# Limits of the generalised Born equation

## 1. Premises and conventions

I use SI units and write $k=1/(4\pi\varepsilon_0)$. Three premises define the electrostatic problem.

1. The solute is a cavity of relative permittivity 1, in one piece or several. It holds fixed point charges $q_i$ at interior points $\mathbf x_i$, with mutual distances $r_{ij}$.
2. The solvent fills the rest of space and is connected. It is a linear, local, isotropic and uniform dielectric of relative permittivity $\varepsilon>1$, without mobile ions. The potential $\phi$ obeys Poisson's equation and vanishes at infinity. Both $\phi$ and the normal component of the displacement are continuous at the cavity surface.
3. The cavity keeps its shape when it is charged. The solvation free energy $\Delta G$ is the reversible work of charging the solute in the solvent minus the same work in vacuum, at fixed geometry and temperature. The work of forming the cavity is not included.

I call whatever follows from these premises alone the Poisson result, and I abbreviate $\tau=1-1/\varepsilon$.

Inside the cavity I split the potential into the vacuum Coulomb part and a remainder, the reaction potential. The problem is linear, so

$$\phi(\mathbf x)=k\sum_j\frac{q_j}{|\mathbf x-\mathbf x_j|}+k\sum_j q_j\,g(\mathbf x,\mathbf x_j).$$

The function $g$ is harmonic in $\mathbf x$ throughout the cavity and is fixed by the shape of the cavity and by $\varepsilon$. I write $g_{ij}=g(\mathbf x_i,\mathbf x_j)$.

To find the work of charging, I scale all charges by a factor $\lambda$ that runs from 0 to 1. The Coulomb part is the same in the solvent and in vacuum and drops out of the difference. A step $d\lambda$ brings the charge $q_i\,d\lambda$ to a point where the reaction potential is $\lambda k\sum_j q_jg_{ij}$. Hence

$$\Delta G=k\sum_{i,j}q_iq_j\,g_{ij}\int_0^1\lambda\,d\lambda=\frac k2\sum_{i,j}q_iq_j\,g_{ij}.\tag{1}$$

The double sum includes $i=j$ and counts each distinct pair twice.

In the limit $\varepsilon\to\infty$ the field in the solvent vanishes, and the solvent acts as a conductor at the potential of infinity, which is zero. I denote $g$ in this limit by $g^\infty$. Its value on the cavity surface is $-1/|\mathbf x-\mathbf x_j|$, so by the maximum principle it is negative inside. I define the Born radius of charge $i$ by

$$\frac1{R_i}=-g^\infty_{ii}.\tag{2}$$

With this convention $R_i$ is a positive length that depends on the cavity and on $\mathbf x_i$, and is independent of $\varepsilon$ and of the charges.

The generalised Born (GB) equation is the ansatz that replaces $g_{ij}$ in (1) by $-\tau/f_{ij}$:

$$\Delta G_{\rm GB}=-\frac{k\tau}{2}\sum_{i,j}\frac{q_iq_j}{f_{ij}},\qquad f_{ij}=\sqrt{r_{ij}^2+R_iR_j\exp\!\left(-\frac{\kappa\,r_{ij}^2}{R_iR_j}\right)}.\tag{3}$$

Still's function, which I call $f_{\rm S}$, has $\kappa=1/4$. I keep $\kappa\ge0$ free so that the same algebra covers $\kappa=0$, for which I write $f_0=\sqrt{r_{ij}^2+R_iR_j}$. Since $r_{ii}=0$, the diagonal elements are $f_{ii}=R_i$ for every $\kappa$. By (2), the self terms of (3) therefore equal those of (1) in the conductor limit. What remains to be tested is the cross terms and the common prefactor $\tau$.

## 2. The Poisson result for a spherical cavity

I take a spherical cavity of radius $A$ and a charge $q$ at distance $s'$ from its centre. The field point lies at distance $s$, and $\theta$ is the angle between the two position vectors. For $s>s'$ the Coulomb kernel has the Legendre expansion $\sum_n s'^nP_n(\cos\theta)/s^{n+1}$. The reaction potential is regular at the centre and the outer potential vanishes at infinity, so

$$\phi_{\rm in}=kq\sum_{n=0}^\infty\left(\frac{s'^n}{s^{n+1}}+\alpha_ns^n\right)P_n(\cos\theta),\qquad \phi_{\rm out}=kq\sum_{n=0}^\infty\frac{\beta_n}{s^{n+1}}P_n(\cos\theta).$$

The $P_n$ are orthogonal, so the two boundary conditions at $s=A$ hold for each order separately:

$$s'^n+\alpha_nA^{2n+1}=\beta_n,\qquad -(n+1)s'^n+n\,\alpha_nA^{2n+1}=-\varepsilon(n+1)\beta_n.$$

Inserting the first into the second gives $\alpha_nA^{2n+1}[(n+1)\varepsilon+n]=-(n+1)(\varepsilon-1)s'^n$. For charges at distances $s_i$ and $s_j$ from the centre, separated by the angle $\theta_{ij}$, this is Kirkwood's series

$$g_{ij}=-\sum_{n=0}^\infty c_n\frac{(s_is_j)^n}{A^{2n+1}}P_n(\cos\theta_{ij}),\qquad c_n=\frac{(n+1)(\varepsilon-1)}{(n+1)\varepsilon+n}.\tag{4}$$

**A charge at the centre.** With $s_i=0$ every term with $n\ge1$ vanishes. Since $c_0=\tau$, equation (1) gives Born's formula

$$\Delta G_{\rm Born}=-\frac{k\tau q^2}{2A}.\tag{5}$$

**A dipole at the centre.** I put $+q$ and $-q$ on opposite sides of the centre, each at distance $d/2$. The two self terms contain $P_n(1)=1$ and the two cross terms contain $-P_n(-1)=-(-1)^n$. Even orders cancel and odd orders add:

$$\Delta G=-2kq^2\sum_{n\ \rm odd}c_n\frac{(d/2)^{2n}}{A^{2n+1}}.$$

Now I let $d\to0$ at fixed dipole moment $\mu=qd$. The term of order $n$ is proportional to $\mu^2d^{2n-2}$, so the terms with $n\ge3$ vanish. With $c_1=2(\varepsilon-1)/(2\varepsilon+1)$ the remaining term is Onsager's formula

$$\Delta G_{\rm Ons}=-k\,\frac{\varepsilon-1}{2\varepsilon+1}\,\frac{\mu^2}{A^3}.\tag{6}$$

**The conductor limit.** As $\varepsilon\to\infty$, every $c_n$ tends to 1. I set $t=s_is_j/A^2$, which is less than 1 for interior points. Because $0<c_n<1$ and $|P_n|\le1$, the series (4) is dominated by a geometric series in $t$, and I may take the limit term by term. The generating function $\sum_nt^nP_n(\cos\theta)=(1-2t\cos\theta+t^2)^{-1/2}$ then gives

$$g^\infty_{ij}=-\left(A^2-2s_is_j\cos\theta_{ij}+\frac{s_i^2s_j^2}{A^2}\right)^{-1/2}.\tag{7}$$

For $i=j$ the bracket is the perfect square $(A-s_i^2/A)^2$. The definition (2) thus yields the Born radii in a spherical cavity,

$$R_i=A-\frac{s_i^2}{A}.\tag{8}$$

## 3. Coincident charges

For two charges at distance $r$, with $f=f_{12}$, equation (3) reads

$$\Delta G_{\rm GB}=-\frac{k\tau}{2}\left(\frac{q_1^2}{R_1}+\frac{q_2^2}{R_2}+\frac{2q_1q_2}{f}\right).\tag{9}$$

At $r=0$ the exponential equals 1 and $f=\sqrt{R_1R_2}$, whatever $\kappa$ is. The bracket becomes a square:

$$\Delta G_{\rm GB}(r=0)=-\frac{k\tau}{2}\left(\frac{q_1}{\sqrt{R_1}}+\frac{q_2}{\sqrt{R_2}}\right)^2.$$

The radii of definition (2) are continuous functions of position. When the two charges approach the same interior point, $R_1$ and $R_2$ therefore tend to a common value $R$, and

$$\Delta G_{\rm GB}\to-\frac{k\tau\,(q_1+q_2)^2}{2R}.\tag{10}$$

This is Born's formula for the total charge. At the centre of a spherical cavity (8) gives $R=A$, and (10) coincides with the Poisson result (5) for every $\varepsilon$.

The merging of the radii is a necessary part of this limit. If I held $R_1\ne R_2$ fixed, the square would not vanish for $q_2=-q_1$, and two charges that cancel each other would keep a finite solvation energy.

## 4. Distant charges

The self terms in (9) are the Born energies $\Delta G_i=-k\tau q_i^2/(2R_i)$. I define the pair energy $W$ as the vacuum Coulomb energy plus the solvation energy, measured from the sum of these Born energies:

$$W=\frac{kq_1q_2}{r}+\Delta G-\Delta G_1-\Delta G_2.\tag{11}$$

Inserting (9) gives $W_{\rm GB}=kq_1q_2(1/r-\tau/f)$. I add and subtract $\tau/r$ in the bracket and use $1-\tau=1/\varepsilon$:

$$W_{\rm GB}=\frac{kq_1q_2}{\varepsilon r}+k\tau q_1q_2\left(\frac1r-\frac1f\right).\tag{12}$$

The first term is the screened Coulomb energy, which I call $W_{\rm C}$. To bound the second, I write $f=r\sqrt{1+z}$ with

$$z=\frac{R_1R_2}{r^2}\exp\!\left(-\frac{\kappa r^2}{R_1R_2}\right)>0.$$

The function $(1+z)^{-1/2}$ is convex and lies above its tangent $1-z/2$. Therefore

$$0<\frac1r-\frac1f\le\frac{R_1R_2}{2r^3}\exp\!\left(-\frac{\kappa r^2}{R_1R_2}\right).\tag{13}$$

At fixed radii the second term of (12) thus vanishes faster than $1/r$. It falls off with a Gaussian factor for Still's function, and as $r^{-3}$ for $f_0$. In both cases the total energy at large $r$ is Born plus screened Coulomb:

$$\frac{kq_1q_2}{r}+\Delta G_{\rm GB}\simeq-\frac{k\tau q_1^2}{2R_1}-\frac{k\tau q_2^2}{2R_2}+\frac{kq_1q_2}{\varepsilon r}.\tag{14}$$

The distance at which this limit sets in depends on $\varepsilon$. Dividing (12) by $W_{\rm C}$ and using $\varepsilon\tau=\varepsilon-1$, I find

$$\frac{W_{\rm GB}}{W_{\rm C}}=1+(\varepsilon-1)\left(1-\frac rf\right).\tag{15}$$

A relative difference between $f$ and $r$ is multiplied by $\varepsilon-1$ in the pair energy. The condition for (14) to describe the interaction is therefore $(\varepsilon-1)(1-r/f)\ll1$. Since $z$ decreases with $r$, the left side of this condition falls monotonically as the charges separate.

## 5. A short dipole

I return to the charges $\pm q$ placed symmetrically about the centre of a spherical cavity. By (8) they have the same Born radius, $R=A-(d/2)^2/A$, and (9) reduces to

$$\Delta G_{\rm GB}=-k\tau q^2\left(\frac1R-\frac1f\right).$$

For $d\ll R$ I expand the exponential in (3):

$$f^2=d^2+R^2\left(1-\frac{\kappa d^2}{R^2}+O(d^4)\right)=R^2+(1-\kappa)d^2+O(d^4).$$

The binomial series then gives

$$\frac1f=\frac1R-\frac{(1-\kappa)\,d^2}{2R^3}+O(d^4).$$

The leading term cancels against $1/R$. When $d\to0$ at fixed $\mu=qd$, the remainder is of order $q^2d^4=\mu^2d^2$ and vanishes, which leaves

$$\Delta G_{\rm GB}=-\frac{1-\kappa}{2}\,k\tau\,\frac{\mu^2}{R^3}.$$

For Still's value $\kappa=1/4$ this is

$$\Delta G_{\rm GB}=-\frac38\,k\left(1-\frac1\varepsilon\right)\frac{\mu^2}{R^3}.\tag{16}$$

In the same limit $R\to A$, so I can compare directly with Onsager's formula (6). The dependence on $\mu$ and on the radius is the same, and the ratio of the coefficients is

$$\frac{\Delta G_{\rm GB}}{\Delta G_{\rm Ons}}=\frac{1-\kappa}{2}\,\frac{\varepsilon-1}{\varepsilon}\,\frac{2\varepsilon+1}{\varepsilon-1}=(1-\kappa)\left(1+\frac1{2\varepsilon}\right).\tag{17}$$

With Still's function the ratio falls from $9/8$ at $\varepsilon\to1$, through 1 at $\varepsilon=3/2$, to $3/4$ at $\varepsilon\to\infty$. In the conductor limit Still's function misses one quarter of the solvation energy of the dipole, although both self terms are then correct.

The two factors in (17) have separate origins. The factor $1-\kappa$ comes from the curvature of $f$ at $r=0$. The factor $1+1/(2\varepsilon)$ equals $\tau/c_1$ and arises because (3) applies the monopole coefficient $c_0=\tau$ to a dipole. Setting the ratio equal to 1 requires $\kappa=1/(2\varepsilon+1)$, which tends to zero in the conductor limit.

## 6. Any set of charges in a spherical cavity

The choice $\kappa=0$ reproduces the conductor limit for every arrangement of charges in the sphere. To prove this, I combine the law of cosines with the radii (8):

$$r_{ij}^2=s_i^2+s_j^2-2s_is_j\cos\theta_{ij},\qquad R_iR_j=A^2-s_i^2-s_j^2+\frac{s_i^2s_j^2}{A^2}.$$

In the sum the terms $s_i^2+s_j^2$ cancel:

$$r_{ij}^2+R_iR_j=A^2-2s_is_j\cos\theta_{ij}+\frac{s_i^2s_j^2}{A^2}.$$

The right side is the bracket in (7). Hence

$$g^\infty_{ij}=-\frac1{\sqrt{r_{ij}^2+R_iR_j}},\qquad R_i=A-\frac{s_i^2}{A}.\tag{18}$$

Since $\tau\to1$, equations (1) and (3) agree term by term. For a spherical cavity in a conductor, the GB equation with $f_0$ and the radii (8) is exact.

At finite $\varepsilon$ I can bound the error that the common prefactor introduces. I collect the terms of order $n$ in (1) and (4) into

$$M_n=\sum_{i,j}q_iq_j\frac{(s_is_j)^n}{A^{2n+1}}P_n(\cos\theta_{ij})=\frac{4\pi}{(2n+1)A^{2n+1}}\sum_{m=-n}^n\left|\sum_iq_is_i^nY_{nm}(\hat{\mathbf x}_i)\right|^2.$$

The second form follows from the addition theorem for orthonormal spherical harmonics, with $\hat{\mathbf x}_i$ the direction of charge $i$ from the centre. It shows that $M_n\ge0$. The Poisson result is $\Delta G=-\tfrac k2\sum_nc_nM_n$. By (18), the GB value with $f_0$ is $\tau$ times the conductor result, that is $-\tfrac k2\sum_n\tau M_n$. The coefficients of the two series stand in the ratio

$$\frac\tau{c_n}=1+\frac{n}{(n+1)\varepsilon},$$

which lies between 1 and $1+1/\varepsilon$ for all $n$. The ratio of the two sums is an average of these numbers with the non-negative weights $c_nM_n$. For any set of charges with $\Delta G\ne0$, therefore,

$$1\le\frac{\Delta G_{\rm GB}[f_0]}{\Delta G}<1+\frac1\varepsilon.\tag{19}$$

In a spherical cavity, $f_0$ overestimates the magnitude of the solvation energy by a fraction smaller than $1/\varepsilon$. The central charge attains the lower bound, and the central dipole gives $1+1/(2\varepsilon)$, in agreement with (17) at $\kappa=0$.

## 7. Two separate cavities in a conductor

Next I take two spherical cavities of radii $a_1\le a_2$, with charges $q_1$ and $q_2$ at their centres, a distance $r>a_1+a_2$ apart. I treat contact as the limit $r\to a_1+a_2$. Let $\rho_i$ be the distance of the field point from centre $i$.

In the conductor limit, consider the potential that equals $kq_i(1/\rho_i-1/a_i)$ in cavity $i$ and zero in the solvent. It has the right sources and vanishes on both surfaces, so by the uniqueness theorem it is the solution. Subtracting the vacuum potential of both charges, I find the reaction potential $-kq_1/a_1-kq_2/\rho_2$ in cavity 1, and the same with the labels exchanged in cavity 2. At the centres this gives

$$g^\infty_{11}=-\frac1{a_1},\qquad g^\infty_{22}=-\frac1{a_2},\qquad g^\infty_{12}=-\frac1r.\tag{20}$$

The Born radii are thus $R_i=a_i$ at every separation, and the function that reproduces the Poisson result is $f=r$, down to contact. The pair energy (11) is zero, because the conductor screens each charge completely. In this geometry and limit, the whole second term of (12) is an error of the ansatz.

Equations (18) and (20) together show that no function of $r$, $R_1$ and $R_2$ can be correct for all cavity shapes. To see this, I construct a single spherical cavity with the same three lengths. I place the charges on one diameter, on opposite sides of the centre, at $s_i=\sqrt{A(A-a_i)}$. By (8) their Born radii are then $a_1$ and $a_2$. Their distance equals $r$ if

$$\sqrt{A(A-a_1)}+\sqrt{A(A-a_2)}=r.\tag{21}$$

At $A=a_2$ the left side is $\sqrt{a_2(a_2-a_1)}$, which is less than $r$. It increases continuously and without bound as $A$ grows, so (21) has one root for every $r\ge a_1+a_2$.

The two geometries now share $r$, $R_1$ and $R_2$, yet one requires $f=r$ and the other $f=f_0$. Their solvation energies in a conductor differ by $k|q_1q_2|(1/r-1/f_0)$. A formula that sees these three lengths and nothing else returns the same number for both, and so misses at least one of them by half this difference or more.

For $r>0$ the exponential in Still's function lies strictly between 0 and 1, so

$$r<f_{\rm S}<f_0.\tag{22}$$

Still's function therefore lies between the value required by two separate cavities and the value required by one common sphere.

## 8. Two separate cavities at finite permittivity

To test (12) at finite $\varepsilon$, I need the Poisson pair energy of the two cavities. I measure the polar angle $\theta_i$ at each centre from the direction towards the other centre. The potential in the solvent is axially symmetric and is a sum of multipoles on both centres:

$$\phi_{\rm out}=\frac k\varepsilon\sum_{i=1}^2\sum_{n=0}^\infty Q^{(i)}_n\,\frac{a_i^n\,P_n(\cos\theta_i)}{\rho_i^{\,n+1}}.$$

Each coefficient $Q^{(i)}_n$ has the dimension of a charge, and Gauss's law fixes $Q^{(i)}_0=q_i$.

To apply the boundary conditions on sphere $i$, I expand the multipoles of the other sphere, $j$, about centre $i$. On the axis between the centres $\rho_j=r-\rho_i$ and both Legendre polynomials equal 1, so the binomial series for $(r-\rho_i)^{-m-1}$ gives the coefficients. An axially symmetric harmonic function that is regular at the centre is determined by its values on the axis. For $\rho_i<r$, therefore,

$$\frac{P_m(\cos\theta_j)}{\rho_j^{\,m+1}}=\sum_{n=0}^\infty\binom{n+m}{n}\frac{\rho_i^{\,n}\,P_n(\cos\theta_i)}{r^{\,n+m+1}}.$$

Near sphere $i$, the potential of sphere $j$ is thus $\frac{k}{\varepsilon r}\sum_nC^{(i)}_n(\rho_i/a_i)^nP_n(\cos\theta_i)$, with

$$C^{(i)}_n=\sum_{m=0}^\infty\binom{n+m}{n}\left(\frac{a_i}{r}\right)^n\left(\frac{a_j}{r}\right)^mQ^{(j)}_m.\tag{23}$$

The inner potential that has the source $q_i$ and joins continuously to $\phi_{\rm out}$ at $\rho_i=a_i$ is

$$\phi_{\rm in}=kq_i\left(\frac1{\rho_i}-\frac\tau{a_i}\right)+\frac{kC^{(i)}_0}{\varepsilon r}+\frac k\varepsilon\sum_{n=1}^\infty\left(\frac{C^{(i)}_n}{r}+\frac{Q^{(i)}_n}{a_i}\right)\left(\frac{\rho_i}{a_i}\right)^nP_n(\cos\theta_i).$$

For $n\ge1$, continuity of the normal displacement requires

$$n\left(\frac{C^{(i)}_n}{r}+\frac{Q^{(i)}_n}{a_i}\right)=\varepsilon\left(n\,\frac{C^{(i)}_n}{r}-(n+1)\frac{Q^{(i)}_n}{a_i}\right).$$

I solve for $Q^{(i)}_n$ and include the case $n=0$ by means of a Kronecker delta:

$$Q^{(i)}_n=q_i\,\delta_{n0}+\gamma_n\frac{a_i}{r}\,C^{(i)}_n,\qquad\gamma_n=\frac{n(\varepsilon-1)}{(n+1)\varepsilon+n}.\tag{24}$$

Equations (23) and (24) form a closed linear system for the multipole coefficients.

At centre $i$, the potential without the charge's own Coulomb term is $-k\tau q_i/a_i+kC^{(i)}_0/(\varepsilon r)$. This consists of the vacuum potential of the other charge and the reaction potential. Multiplying by $q_i/2$ and summing over $i$ therefore gives $kq_1q_2/r+\Delta G$. The terms in $\tau$ are the two Born energies, so the pair energy (11) is

$$W_{\rm P}=\frac{k}{2\varepsilon r}\left(q_1C^{(1)}_0+q_2C^{(2)}_0\right).\tag{25}$$

At large $r$ I solve the system by iteration. The monopoles alone give $C^{(1)}_0=q_2$ and $C^{(2)}_1=q_1a_2/r$. By (24) the latter induces $Q^{(2)}_1=\gamma_1q_1a_2^2/r^2$, which by (23) adds $\gamma_1q_1a_2^3/r^3$ to $C^{(1)}_0$. The same holds with the labels exchanged. Induced quadrupoles enter $C^{(i)}_0$ at order $r^{-5}$, and the next iteration enters at order $r^{-6}$. Hence

$$W_{\rm P}=\frac{kq_1q_2}{\varepsilon r}+\frac{k}{2\varepsilon}\,\frac{\varepsilon-1}{2\varepsilon+1}\,\frac{q_1^2a_2^3+q_2^2a_1^3}{r^4}+O(r^{-6}).\tag{26}$$

The first term confirms the GB limit (14). The second is repulsive for either sign of the charges. The GB correction in (12) has the sign of $q_1q_2$, so for a cation and an anion it is attractive, opposite in sign to the leading Poisson correction.

## 9. Numerical illustration: Na⁺ and Cl⁻ in water

I model Na⁺ and Cl⁻ as charges $+e$ and $-e$ at the centres of spherical cavities with assumed radii $a_1$ = 1.5 Å and $a_2$ = 2.0 Å. I model water as a dielectric with an assumed permittivity $\varepsilon$ = 80. All numbers below are results of this model. The separation runs from contact, $r=a_1+a_2$ = 3.5 Å, to 10 Å.

I quote energies per mole, with $N_{\rm A}ke^2$ = 1389.4 kJ Å/mol. By (20) the Born radii equal the cavity radii. The Born energies are -457.3 kJ/mol for the cation and -343.0 kJ/mol for the anion.

I evaluate $W_{\rm GB}$ from (12) with both functions. For $W_{\rm P}$ I solve (23) and (24) with multipoles up to order 8 on each sphere and insert the solution in (25). At contact, raising the highest order to 16 changes $W_{\rm P}$ by 0.002 kJ/mol, less than one unit in the last place of the table. The four energy columns are in kJ/mol.

| $r$ (Å) | Screened Coulomb $W_{\rm C}$ | Poisson $W_{\rm P}$ | GB with $f_{\rm S}$ | GB with $f_0$ |
|---|---|---|---|---|
| 3.5 | -4.96 | -4.54 | -21.19 | -45.63 |
| 4.0 | -4.34 | -4.11 | -12.52 | -32.58 |
| 5.0 | -3.47 | -3.38 | -5.50 | -18.59 |
| 6.0 | -2.89 | -2.85 | -3.37 | -11.87 |
| 8.0 | -2.17 | -2.16 | -2.19 | -6.05 |
| 10.0 | -1.74 | -1.73 | -1.74 | -3.75 |

At every listed distance the Poisson energy lies above the screened Coulomb energy and both GB energies lie below it, in line with the signs in (26) and (12). At 10 Å, Still's function differs from the Poisson pair energy by 0.32 per cent. The function $f_0$, whose correction decays as $r^{-3}$, still gives 2.17 times the Poisson value there.

As the ions approach, the second term of (12) with Still's function grows, and it equals the screened Coulomb term at $r$ = 4.55 Å. At contact $f_{\rm S}$ = 3.65 Å, so that $1-r/f_{\rm S}$ = 0.0414. The factor $\varepsilon-1$ in (15) turns this into a pair energy 4.27 times the screened Coulomb value and 4.67 times the Poisson value. The same absolute error, 16.7 kJ/mol, is 4.1 per cent of the solvation energy of the pair.

The ratio $W/W_{\rm C}$ of the pair energy to the screened Coulomb energy is plotted on a logarithmic axis against the separation, for $a_1$ = 1.5 Å, $a_2$ = 2.0 Å and $\varepsilon$ = 80. The Poisson curve stays just below 1 and falls to 0.91 at contact, whereas both GB curves rise as the ions approach. Still's function follows the Poisson result at large $r$ but exceeds twice the screened Coulomb value inside 4.55 Å, while $f_0$ lies far above the Poisson curve over the whole range and reaches 9.2 at contact.

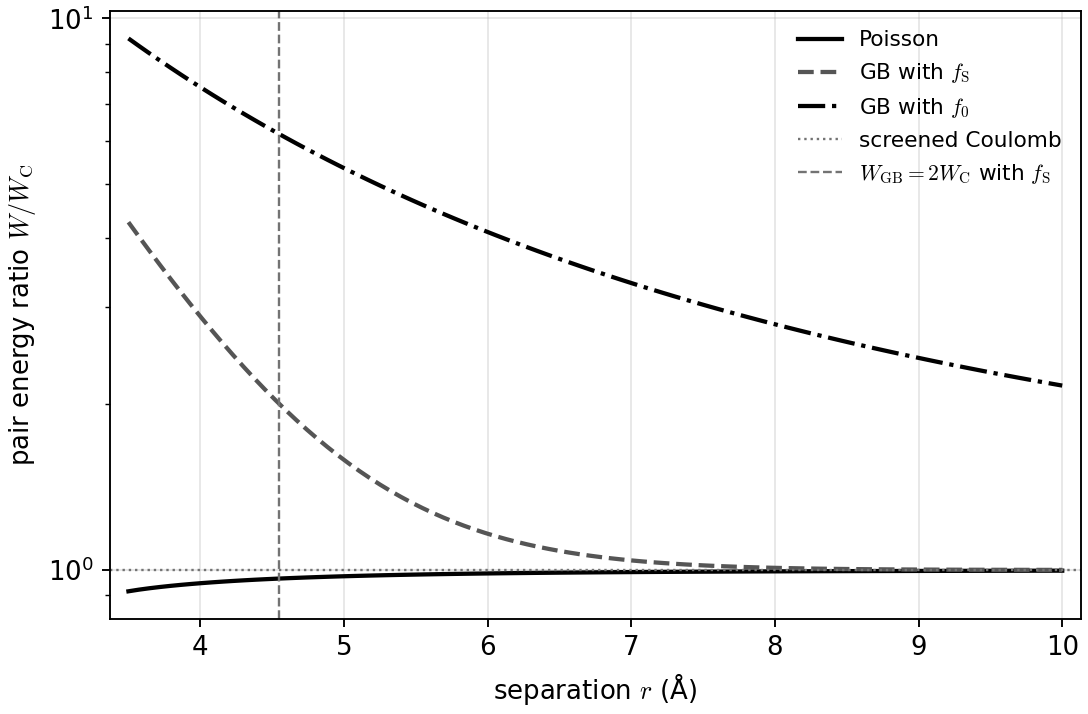

Finally I apply the construction (21) at contact. A single sphere of radius $A$ = 2.84 Å holds the two charges at the same distance and with the same Born radii. For that sphere, the series (4) gives $\Delta G$ = -445.9 kJ/mol and the GB equation with $f_0$ gives -449.0 kJ/mol. Their ratio, 1.0069, lies between 1 and the bound 1.0125 of (19). For the two touching cavities, (11) and (25) give $\Delta G$ = -407.9 kJ/mol. Still's function assigns -424.6 kJ/mol to both geometries, which is too negative for the touching cavities and not negative enough for the common sphere.